\section{Dundurs reduction for two bonded solids}

\subsection{Statement}

Two homogeneous, isotropic, linearly elastic solids, numbered $j=1,2$, form a bounded connected body in plane strain or plane stress. Solid $j$ has shear modulus $\mu_j$, Poisson ratio $\nu_j$ and the plane constant
\begin{equation}
\kappa_j=3-4\nu_j\ \text{(plane strain)},\qquad
\kappa_j=\frac{3-\nu_j}{1+\nu_j}\ \text{(plane stress)},
\label{kappa}
\end{equation}
with $\mu_j>0$ and $\kappa_j>1$. Define
\begin{equation}
c_j=\frac{\kappa_j+1}{\mu_j},\qquad
\alpha=\frac{c_2-c_1}{c_1+c_2},\qquad
\beta=\frac{(\kappa_2-1)/\mu_2-(\kappa_1-1)/\mu_1}{c_1+c_2}.
\label{dundurs}
\end{equation}

The premises are:
\begin{enumerate}
\item There is no body force and no misfit or thermal strain.
\item The solids are bonded: displacement and traction are continuous across every interface.
\item Tractions are prescribed on all outer and hole boundaries, independently of the moduli, and balance in force and moment over the whole body.
\item The resultant force on each hole is zero. A hole may lie in one solid or cut an interface.
\item The displacement is single-valued, and in each solid it is twice continuously differentiable up to the boundary of that solid.
\end{enumerate}

\textbf{Theorem.} If the traction problem has a solution for one pair of solids, then every other pair with the same $\alpha$ and $\beta$, in the same geometry and under the same tractions, has the same in-plane stress $\sigma_{xx},\sigma_{yy},\sigma_{xy}$.

The three ratios $\mu_1/\mu_2,\kappa_1,\kappa_2$ thus enter the in-plane stress through two parameters. The statement does not extend to the axial stress in plane strain, $\sigma_{zz}=\nu_j(\sigma_{xx}+\sigma_{yy})$, which contains $\nu_j$ separately.

\subsection{The third ratio}

Let $g=1/[\mu_1(c_1+c_2)]$. From \eqref{dundurs},
\begin{equation}
\frac{c_1}{c_1+c_2}=\frac{1-\alpha}{2},\qquad
\frac{c_2}{c_1+c_2}=\frac{1+\alpha}{2}.
\label{shares}
\end{equation}
Since $(\kappa_j-1)/\mu_j=c_j-2/\mu_j$, the definitions also give
\begin{equation}
\alpha-\beta=\frac{2}{c_1+c_2}\left(\frac1{\mu_2}-\frac1{\mu_1}\right).
\label{diff}
\end{equation}
Solving these relations for the three ratios yields
\begin{equation}
\frac{\mu_1}{\mu_2}=1+\frac{\alpha-\beta}{2g},\qquad
\kappa_1=\frac{1-\alpha}{2g}-1,\qquad
\kappa_2=\frac{1+\alpha}{2g+\alpha-\beta}-1.
\label{inverse}
\end{equation}
The set $(\alpha,\beta,g)$ is therefore equivalent to the three ratios, and the theorem says that $g$ drops out of the in-plane stress.

\subsection{Proof}

Indices $i,k$ run over $x,y$. A repeated index is summed, and $s=\sigma_{xx}+\sigma_{yy}$.

\paragraph{Step 1: a single-valued force function.}
Along a path in the body let $ds$ be the arc length and $n=(dy/ds,-dx/ds)$ the normal to the right of the direction of travel. The traction $t_i=\sigma_{ik}n_k$ defines a vector $G$ through
\begin{equation}
\begin{aligned}
dG_x&=-t_y\,ds=\sigma_{yy}\,dx-\sigma_{xy}\,dy,\\
dG_y&=t_x\,ds=\sigma_{xx}\,dy-\sigma_{xy}\,dx.
\end{aligned}
\label{G}
\end{equation}
Around a simple closed counterclockwise loop, $\oint t_i\,ds$ is the force exerted on the enclosed material from outside. Equilibrium makes it the negative of the total force on the enclosed holes, which is zero by premise 4. Continuity of traction lets this balance include material on both sides of an interface. Hence $G$ is independent of path, single-valued, and continuous across interfaces. Inside each solid \eqref{G} gives
\begin{equation}
\frac{\partial G_i}{\partial x_k}=s\,\delta_{ik}-\sigma_{ik}.
\label{gradG}
\end{equation}
The right-hand side is symmetric, so it is the strain that $G$ would produce if it were a displacement.

\paragraph{Step 2: Hooke's law in a suitable form.}
For plane strain and plane stress alike, with \eqref{kappa},
\begin{equation}
\varepsilon_{ik}=\frac1{2\mu_j}\left(\sigma_{ik}-\frac{3-\kappa_j}{4}\,s\,\delta_{ik}\right).
\label{hooke}
\end{equation}
The factor $(3-\kappa_j)/4$ equals $\nu_j$ in plane strain and $\nu_j/(1+\nu_j)$ in plane stress. Writing $(3-\kappa_j)/4=1-(\kappa_j+1)/4$ gives
\begin{equation}
\varepsilon_{ik}=\frac{c_j}{8}\,s\,\delta_{ik}-\frac1{2\mu_j}\left(s\,\delta_{ik}-\sigma_{ik}\right).
\label{split}
\end{equation}
The last bracket is the gradient of $G$.

\paragraph{Step 3: two pairs with equal parameters.}
Let primes mark a second pair with the same $\alpha$ and $\beta$, and put $\lambda=(c_1'+c_2')/(c_1+c_2)$. Equation \eqref{shares}, written for both pairs, gives
\begin{equation}
c_j'=\lambda c_j,\qquad j=1,2.
\label{lambda}
\end{equation}
Equation \eqref{diff}, written for both pairs, gives
\begin{equation}
\frac1{\mu_2'}-\frac1{\mu_1'}=\lambda\left(\frac1{\mu_2}-\frac1{\mu_1}\right).
\end{equation}
After rearrangement, one and the same constant $\eta$ belongs to both solids:
\begin{equation}
\eta=\frac{\lambda}{\mu_1}-\frac1{\mu_1'}=\frac{\lambda}{\mu_2}-\frac1{\mu_2'}.
\label{eta}
\end{equation}

\paragraph{Step 4: the displacement in the second pair.}
Let $\sigma_{ik}$ and $u_i$ solve the problem for the first pair. Assign the same stress to the second pair. Equations \eqref{split} and \eqref{lambda} give its strain as
\begin{equation}
\begin{aligned}
\varepsilon_{ik}'
&=\lambda\frac{c_j}{8}s\,\delta_{ik}-\frac1{2\mu_j'}\left(s\,\delta_{ik}-\sigma_{ik}\right)\\
&=\lambda\varepsilon_{ik}+\frac12\left(\frac{\lambda}{\mu_j}-\frac1{\mu_j'}\right)\left(s\,\delta_{ik}-\sigma_{ik}\right).
\end{aligned}
\end{equation}
By \eqref{eta} and \eqref{gradG} this is the strain of
\begin{equation}
u_i'=\lambda u_i+\frac{\eta}{2}\,G_i .
\label{uprime}
\end{equation}
Both $u$ and $G$ are single-valued and continuous across the interfaces, and $\lambda$ and $\eta$ are the same in both solids. Hence $u'$ is single-valued and respects the bond. The stress is unchanged, so equilibrium, traction continuity and the boundary tractions still hold. The old stress therefore solves the new problem.

\paragraph{Step 5: uniqueness.}
Suppose that the second pair had two solutions. Their difference, marked by a star, has zero traction on every boundary. The divergence theorem, applied to each solid and summed, gives
\begin{equation}
\int\sigma_{ik}^*\varepsilon_{ik}^*\,dA=\oint t_i^*u_i^*\,ds=0,
\end{equation}
because the interface terms cancel. With the deviator $d_{ik}=\sigma^*_{ik}-\tfrac12 s^*\delta_{ik}$, equation \eqref{hooke} turns the integrand into
\begin{equation}
\sigma_{ik}^*\varepsilon_{ik}^*=\frac1{2\mu_j'}\left(d_{ik}d_{ik}+\frac{\kappa_j'-1}{4}\,s^{*2}\right).
\label{energy}
\end{equation}
Since $\mu_j'>0$ and $\kappa_j'>1$, both terms are non-negative. Both must vanish everywhere, so $\sigma_{ik}^*=0$. The stress found in Step 4 is the stress of the second pair, which proves the theorem. $\square$

\paragraph{Role of the hole condition.}
Suppose that premise 4 fails at one hole. Then $G$ changes by some $\Delta G\neq0$ on a circuit around that hole, and \eqref{uprime} changes by $\eta\,\Delta G/2$. Any bonded displacement with the strain $\varepsilon_{ik}'$ differs from \eqref{uprime}, continued along the circuit, by one rigid motion, so it has the same jump. For $\eta\neq0$ the two pairs therefore cannot share the stress. By \eqref{eta}, $g'=g-\eta/[\lambda(c_1+c_2)]$, so $\eta\neq0$ means that the third ratio differs. A couple on a hole does no harm, because $G$ closes whenever the force vanishes.

\subsection{Illustration: tungsten plug in a low-$k$ sleeve}

A long plug (solid 1) of radius $a=$ 50 nm is bonded to a coaxial low-$k$ dielectric sleeve (solid 2) of outer radius $b=$ 100 nm. The state is plane strain, and a uniform radial tension $p=$ 100 MPa acts on the outer surface.

\paragraph{Stress in the plug.}
The plug carries a uniform stress $\sigma_{rr}=\sigma_{\theta\theta}=q$. The sleeve carries $\sigma_{rr}=A+B/r^2$ and $\sigma_{\theta\theta}=A-B/r^2$. Both fields satisfy equilibrium, and \eqref{hooke} with $u_r=r\varepsilon_{\theta\theta}$ gives
\begin{equation}
u_r=\frac{(\kappa_1-1)\,q\,r}{4\mu_1}\ \text{(plug)},\qquad
u_r=\frac{1}{2\mu_2}\left[\frac{(\kappa_2-1)A\,r}{2}-\frac{B}{r}\right]\ \text{(sleeve)}.
\label{ur}
\end{equation}
In both cases $du_r/dr$ reproduces $\varepsilon_{rr}$. Traction continuity at $r=a$ gives $B/a^2=q-A$. Displacement continuity then reads
\begin{equation}
q\left(\frac{\kappa_1-1}{\mu_1}+\frac{2}{\mu_2}\right)=c_2A .
\end{equation}
The bracket equals $c_2-\beta(c_1+c_2)$ by \eqref{dundurs}. Division by $(c_1+c_2)/2$ and use of \eqref{shares} give $(1+\alpha-2\beta)\,q=(1+\alpha)A$. With $f=a^2/b^2$, the outer condition is $p=A+f(q-A)$. Eliminating $A$ yields
\begin{equation}
\frac{q}{p}=\frac{1+\alpha}{1+\alpha-2(1-f)\beta}.
\label{q}
\end{equation}

\paragraph{Moduli.}
For bcc tungsten at room temperature the compiled values of Blaschke are $C_{11}=$ 522.39 GPa, $C_{12}=$ 204.37 GPa and $C_{44}=$ 160.58 GPa. The two cubic shear moduli, $C_{44}$ and $(C_{11}-C_{12})/2=$ 159.01 GPa, are replaced by their Voigt average. The model plug is thus isotropic, with
\begin{equation}
K_1=\frac{C_{11}+2C_{12}}3,\quad
\mu_1=\frac{C_{11}-C_{12}+3C_{44}}5,\quad
\nu_1=\frac{3K_1-2\mu_1}{2(3K_1+\mu_1)}.
\end{equation}
The sleeve has an assumed Young modulus $E_2=$ 8 GPa and an assumed Poisson ratio $\nu_2=$ 0.25, so that $\mu_2=E_2/[2(1+\nu_2)]$. These data give $\alpha=$ 0.962 and $\beta=$ 0.321.

\paragraph{A second pair.}
A fictitious plug with the assumed Poisson ratio 0.1 is now chosen, with $\lambda=1$. Equation \eqref{lambda} fixes its shear modulus, \eqref{eta} fixes that of its sleeve, and \eqref{lambda} then fixes the sleeve's Poisson ratio. The results for both pairs are:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Tungsten model & Second pair\\
\hline
Plug, Poisson ratio & 0.280 & 0.1\\
Plug, shear modulus (GPa) & 160 & 200\\
Sleeve, Poisson ratio & 0.25 & 0.247\\
Sleeve, shear modulus (GPa) & 3.20 & 3.21\\
In-plane plug stress $q$ (MPa) & 133 & 133\\
Axial plug stress $2\nu q$ (MPa) & 74.3 & 26.5\\
Displacement $u_r(a)$ (nm) & 0.00911 & 0.0133\\
\hline
\end{tabular}
\end{center}

The in-plane stress is the same for both pairs, while the axial stress and the displacement differ. In the plug $G_r=qr$, up to a constant vector, so \eqref{uprime} requires the two displacements to differ by $\eta qa/2=$ 0.00415 nm, which is the difference between the entries of the last row. The stresses are those of the model, since they rest on the assumed sleeve moduli.

The in-plane plug stress stays level as the Poisson ratio of the second plug varies, while the axial plug stress rises and the displacement $u_r(a)$ falls; the three curves meet at the Poisson ratio of the tungsten model, 0.280. Each quantity is plotted relative to its value in that model, with $\alpha=$ 0.962, $\beta=$ 0.321, $\lambda=1$, the radii and the load $p$ held fixed. The shear moduli of the second pair and the Poisson ratio of its sleeve are adjusted at each point as described above.

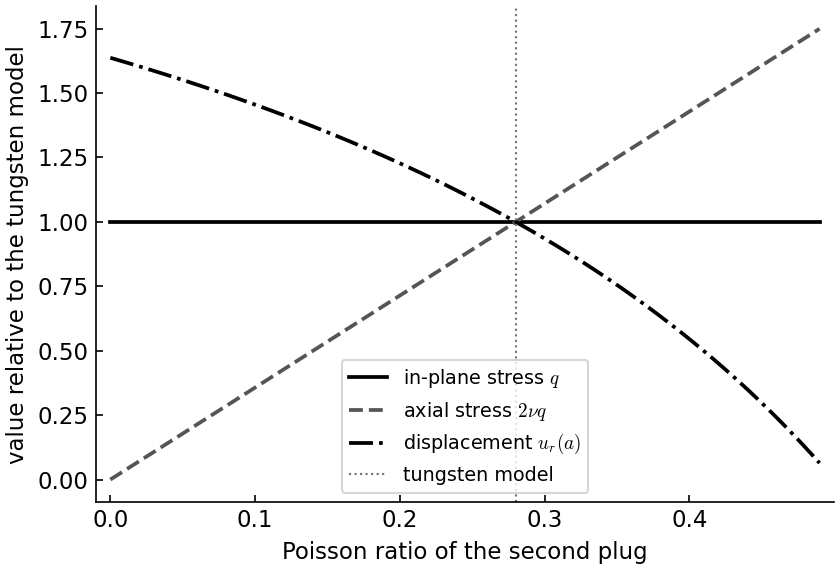

